## Problem

A transmitter output is protected by two large diodes, one to each supply rail. They are joined to the centre tap of a symmetric coil, with the pad at one end of the coil and the driver, of output resistance $R$, at the other. A bridge capacitor $C_B$ connects the two ends.

1. Find every choice of half inductance $L$, coupling coefficient $k$ and bridge capacitance $C_B$ for which the impedance seen at the pad equals $R$ at all frequencies.
2. Express the choice through the damping $\zeta$ of the tap voltage.
3. Find the transfer from driver to pad and the damping that makes its delay flattest at low frequency.
4. Evaluate the design for a 50 Ω output.

## Premises and conventions

- The circuit is lumped and linear. The coil halves are lossless and have equal self-inductance $L>0$.
- The rails are at fixed potential, so for signals they are ground. The two diode capacitances are constant and add in parallel to $C>0$ from tap to ground. No other capacitance loads the circuit, apart from $C_B>0$.
- Port 1 is the pad and port 2 is the driver end. Port voltages $V_1,V_2$ are measured to ground, and port currents $I_1,I_2$ are positive into the coil network. The tap voltage is $V_t$.
- Signals vary as $e^{st}$, with $s=j\omega$ for a sinusoid. Initial stored energy is zero.
- The current $i_1$ flows from port 1 to the tap, and $i_2$ flows from the tap to port 2. The mutual inductance $M=kL$ is positive when equal currents $i_1=i_2$ produce aiding fluxes.

The sign convention for $M$ gives the branch equations

$$V_1-V_t=s(Li_1+Mi_2),\qquad V_t-V_2=s(Mi_1+Li_2).$$

Current conservation at the tap gives

$$i_1-i_2=sC\,V_t .$$

At the ports it gives

$$I_1=i_1+sC_B(V_1-V_2),\qquad I_2=-i_2+sC_B(V_2-V_1).$$

To find the impedance at the pad, the driver's internal source is set to zero. Its resistance remains, so that $V_2=-RI_2$.

## Solution 1: condition for a resistive input

### Step 1. Split the currents into two modes

Define the even and odd port currents

$$I_e=\frac{I_1+I_2}{2},\qquad I_o=\frac{I_1-I_2}{2}.$$

Then $I_1=I_e+I_o$ and $I_2=I_e-I_o$. Since the network is linear, the responses to the two parts can be found separately and added.

**Even mode.** Equal currents $I_e$ enter both ports. Mirror symmetry gives $V_1=V_2$, so the bridge capacitor carries no current. Hence $i_1=I_e$ and $i_2=-I_e$. The tap equation becomes $2I_e=sCV_t$, and the first branch equation becomes

$$V_1=V_t+s(L-M)I_e=\left[\frac{2}{sC}+s(L-M)\right]I_e .$$

The even-mode impedance is therefore

$$Z_e=\frac{2+s^2(L-M)C}{sC}.$$

**Odd mode.** Currents $I_o$ and $-I_o$ enter ports 1 and 2. Reflection combined with a change of sign leaves this excitation unchanged, so $V_2=-V_1$, $V_t=0$ and $i_1=i_2=i$. The first branch equation gives $V_1=s(L+M)i$. The bridge has voltage $2V_1$ across it, and the port equation gives

$$I_o=i+2sC_BV_1=\left[\frac{1}{s(L+M)}+2sC_B\right]V_1 .$$

The odd-mode impedance is therefore

$$Z_o=\frac{s(L+M)}{1+2s^2(L+M)C_B}.$$

### Step 2. Terminate port 2

Adding the modes gives

$$V_1=Z_eI_e+Z_oI_o,\qquad V_2=Z_eI_e-Z_oI_o .$$

In terms of the port currents,

$$V_1=aI_1+bI_2,\qquad V_2=bI_1+aI_2,$$

with

$$a=\frac{Z_e+Z_o}{2},\qquad b=\frac{Z_e-Z_o}{2}.$$

The termination $V_2=-RI_2$ gives $I_2=-bI_1/(a+R)$. Substitution in the first equation yields

$$Z_{\rm in}=\frac{V_1}{I_1}=a-\frac{b^2}{a+R}=\frac{a^2-b^2+aR}{a+R}.$$

Because $a^2-b^2=(a+b)(a-b)=Z_eZ_o$,

$$Z_{\rm in}=\frac{Z_eZ_o+aR}{a+R},\qquad
Z_{\rm in}-R=\frac{Z_eZ_o-R^2}{a+R}.$$

Both $Z_e$ and $Z_o$ are odd functions of $s$, so $a$ is odd too. It cannot equal the nonzero constant $-R$ identically, and the division is legitimate for these rational functions. Thus

$$Z_{\rm in}=R\ \text{for all }s\quad\Longleftrightarrow\quad Z_eZ_o=R^2\ \text{for all }s .$$

At isolated frequencies where a mode impedance is zero or infinite, the value of $Z_{\rm in}$ follows by continuity.

### Step 3. Match the two polynomials

The factors $s$ cancel in the product:

$$Z_eZ_o=\frac{L+M}{C}\;\frac{2+s^2(L-M)C}{1+2s^2(L+M)C_B}.$$

Setting this equal to $R^2$ and clearing denominators gives

$$(L+M)\left[2+s^2(L-M)C\right]=R^2C\left[1+2s^2(L+M)C_B\right].$$

This holds for all $s$ if and only if the coefficients of each power agree. The constant terms give

$$L+M=\frac{CR^2}{2}. \tag{1}$$

The terms in $s^2$ give $(L+M)(L-M)C=2R^2C(L+M)C_B$. By (1), $L+M$ is nonzero and can be cancelled along with $C$:

$$L-M=2R^2C_B. \tag{2}$$

Equations (1) and (2) are two conditions on the three quantities $L$, $M$ and $C_B$. For given $R$ and $C$, one positive parameter remains free, and the tap damping will fix it.

## Solution 2: introduce the damping

### Step 4. Find the tap voltage

Under conditions (1) and (2), $V_1=RI_1$. The termination gives $V_2=-RI_2$. Adding these voltages and using $V_1+V_2=2Z_eI_e=Z_e(I_1+I_2)$ gives

$$R(I_1-I_2)=Z_e(I_1+I_2).$$

Solving for $I_2$,

$$I_2=\frac{R-Z_e}{R+Z_e}\,I_1,\qquad
I_e=\frac{I_1+I_2}{2}=\frac{R}{R+Z_e}\,I_1 .$$

The odd mode contributes nothing at the tap, so $V_t=2I_e/(sC)$. Inserting $I_e$ and $Z_e$,

$$\frac{V_t}{I_1}=\frac{2R}{sC(R+Z_e)}
=\frac{2R}{2+sRC+s^2(L-M)C}.$$

Division of numerator and denominator by 2 gives

$$\frac{V_t}{I_1}=\frac{R}{1+\dfrac{sRC}{2}+\dfrac{s^2(L-M)C}{2}} .$$

### Step 5. Compare with the standard second-order form

The natural angular frequency $\omega_0>0$ and damping $\zeta>0$ are defined by writing the denominator as

$$D(s)=1+\frac{2\zeta s}{\omega_0}+\frac{s^2}{\omega_0^2}.$$

The linear terms agree if

$$\frac{2\zeta}{\omega_0}=\frac{RC}{2},\qquad\text{so}\qquad \omega_0=\frac{4\zeta}{RC}.$$

The quadratic terms agree if

$$L-M=\frac{2}{C\omega_0^2}=\frac{2}{C}\,\frac{R^2C^2}{16\zeta^2}=\frac{CR^2}{8\zeta^2}. \tag{3}$$

### Step 6. Solve for the three elements

Half the sum of (1) and (3) is

$$L=\frac12\left(\frac{CR^2}{2}+\frac{CR^2}{8\zeta^2}\right)
=\frac{CR^2}{4}\left(1+\frac{1}{4\zeta^2}\right).$$

Half their difference is

$$M=\frac12\left(\frac{CR^2}{2}-\frac{CR^2}{8\zeta^2}\right)
=\frac{CR^2}{4}\left(1-\frac{1}{4\zeta^2}\right).$$

The coupling coefficient is their ratio. Multiplying its numerator and denominator by $4\zeta^2$ gives

$$k=\frac{M}{L}=\frac{1-1/(4\zeta^2)}{1+1/(4\zeta^2)}=\frac{4\zeta^2-1}{4\zeta^2+1}.$$

Finally, (2) and (3) give

$$C_B=\frac{L-M}{2R^2}=\frac{C}{16\zeta^2}.$$

The constant-resistance design is therefore

$$\boxed{L=\frac{CR^2}{4}\left(1+\frac{1}{4\zeta^2}\right),\quad
k=\frac{4\zeta^2-1}{4\zeta^2+1},\quad
C_B=\frac{C}{16\zeta^2}}$$

Here $L$ is the self-inductance of each half. The inductance of the whole coil, measured end to end with the tap and bridge disconnected, is $2(L+M)=CR^2$, independent of $\zeta$.

For every $\zeta>0$, equations (1) and (3) make $L+M$ and $L-M$ positive. Hence $|k|<1$, and the stored magnetic energy is positive for any nonzero pair of coil currents. The coupling is positive for $\zeta>1/2$, zero for $\zeta=1/2$ and negative for $\zeta<1/2$.

## Solution 3: transfer from driver to pad

### Step 7. Derive the transfer

First send a signal from port 1 to port 2. From Step 4,

$$\frac{V_2}{V_1}=\frac{-RI_2}{RI_1}=\frac{Z_e-R}{Z_e+R}.$$

Substituting $Z_e$ and multiplying numerator and denominator by $sC/2$,

$$H(s)=\frac{V_2}{V_1}
=\frac{1-sRC/2+s^2/\omega_0^2}{1+sRC/2+s^2/\omega_0^2}
=\frac{D(-s)}{D(s)} .$$

The coil network is mirror symmetric. If the pad drives a line that presents resistance $R$, the same $H$ relates the pad voltage to the voltage at the driver end when the driver sends. The driver then sees $R$, so an open-circuit source voltage $V_s$ produces $V_s/2$ at port 2 and

$$V_{\rm pad}=\frac{V_s}{2}\,H(s).$$

For $s=j\omega$, the coefficients of $D$ are real, so $D(-j\omega)$ is the complex conjugate of $D(j\omega)$. Therefore $|H(j\omega)|=1$. The diode capacitance changes the phase of the delivered sinusoid but leaves its amplitude unchanged.

### Step 8. Choose the damping from the delay

Let $x=\omega/\omega_0$. Then

$$D(j\omega)=1-x^2+2j\zeta x .$$

The phase of $H$ is $-2\theta$, where $\theta=\arg D$ is taken continuously in $x$. For a complex function $u+jv$, the derivative of its argument is $(uv'-vu')/(u^2+v^2)$. With $u=1-x^2$ and $v=2\zeta x$,

$$\frac{d\theta}{dx}
=\frac{2\zeta(1-x^2)+4\zeta x^2}{(1-x^2)^2+4\zeta^2x^2}
=\frac{2\zeta(1+x^2)}{1+(4\zeta^2-2)x^2+x^4}.$$

The group delay is $\tau=-d(\arg H)/d\omega=(2/\omega_0)\,d\theta/dx$. Since $4\zeta/\omega_0=RC$,

$$\tau=RC\,\frac{1+x^2}{1+(4\zeta^2-2)x^2+x^4}.$$

Expansion about $x=0$ gives

$$\tau=RC\left[1+(3-4\zeta^2)x^2+O(x^4)\right].$$

The quadratic term vanishes for $\zeta=\sqrt3/2$. At this damping,

$$\tau=RC\,\frac{1+x^2}{1+x^2+x^4}
=RC\left(1-\frac{x^4}{1+x^2+x^4}\right),$$

whose first departure from $RC$ is of fourth order. No other positive $\zeta$ removes the quadratic term, so this is the flattest delay at low frequency in the family. Substituting $4\zeta^2=3$ into the boxed result gives

$$L=\frac{CR^2}{3},\qquad k=\frac12,\qquad C_B=\frac{C}{12}.$$

Step 8 is illustrated by the group delay, in units of $RC$, against $\omega RC$ for three dampings at fixed $R$ and $C$. For $\zeta=1/\sqrt2$ the delay first rises above $RC$ and then falls, while for $\zeta=1$ it falls from the start. The curve for $\zeta=\sqrt3/2$ lies between them at low frequency and is the flattest there.

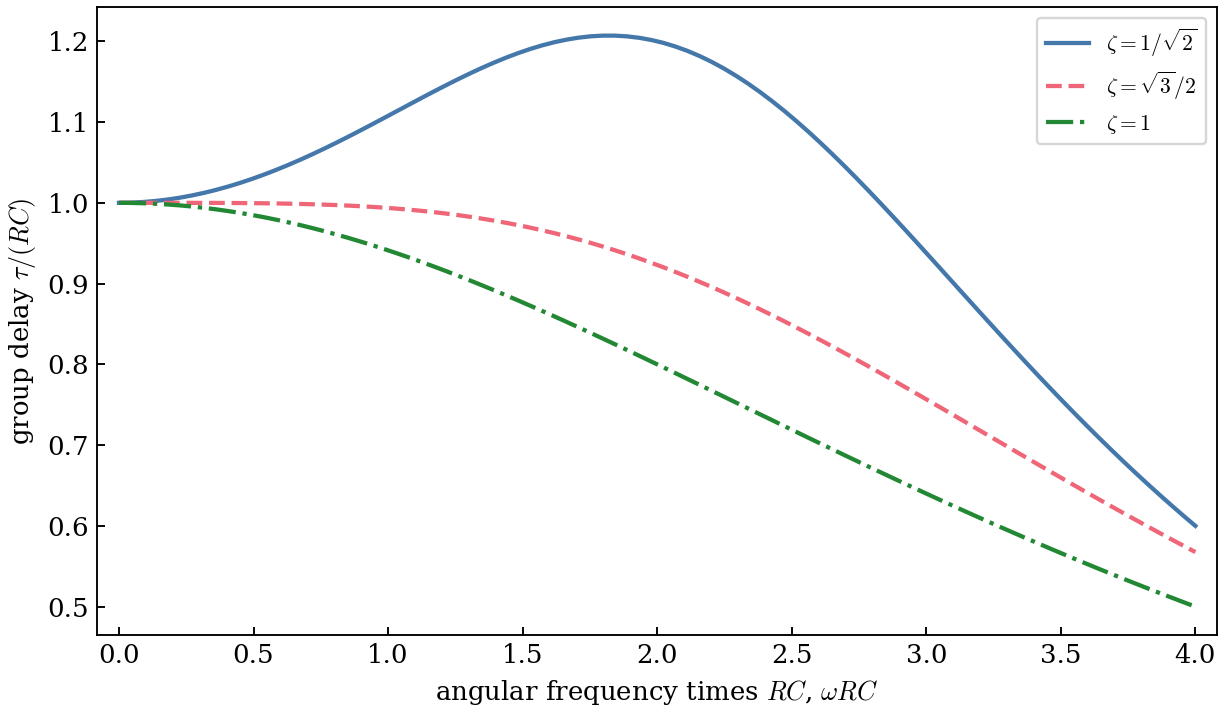

## Solution 4: numerical illustration

The driver and the line at the pad both have resistance 50 Ω. Each rail diode is assigned an assumed capacitance of 0.5 pF, so the model has $C=$ 1 pF at the tap. The damping is $\zeta=\sqrt3/2$, and the test frequency is 5 GHz.

| Quantity | Formula | Value |
|---|---|---|
| Half inductance | $L=CR^2/3$ | 0.833 nH |
| Mutual inductance | $M=L/2$ | 0.417 nH |
| Bridge capacitance | $C_B=C/12$ | 0.0833 pF |
| Natural frequency | $\omega_0/(2\pi)$ | 11.0 GHz |
| Low-frequency delay | $RC$ | 50 ps |
| Delay at the test frequency | $\tau$ | 48.3 ps |

**Check of the input resistance.** At the test frequency, write $Z_e=jX_e$ and $Z_o=jX_o$. The formulas of Step 1 become

$$X_e=\omega(L-M)-\frac{2}{\omega C},\qquad
X_o=\frac{\omega(L+M)}{1-2\omega^2(L+M)C_B}.$$

They give $X_e=$ −50.6 Ω and $X_o=$ 49.4 Ω. Hence

$$\sqrt{Z_eZ_o}=\sqrt{-X_eX_o}$$

evaluates to 50 Ω, which is $R$. The product $Z_eZ_o$ therefore equals $R^2$, and the expression for $Z_{\rm in}-R$ in Step 2 gives $Z_{\rm in}=R$, as required.

**Comparison without the coil.** If the same diodes are connected directly to the pad, the pad impedance is $Z=R/(1+sRC)$. Relative to a line of resistance $R$, the voltage reflection coefficient is

$$\rho=\frac{Z-R}{Z+R}=-\frac{sRC}{2+sRC},\qquad
|\rho|=\frac{\omega RC}{\sqrt{4+(\omega RC)^2}} .$$

At 5 GHz this gives $|\rho|=$ 0.618, so a fraction 0.382 of the power arriving from the line is reflected. With the T-coil, $Z_{\rm in}=R$ and the reflection coefficient is zero in the model.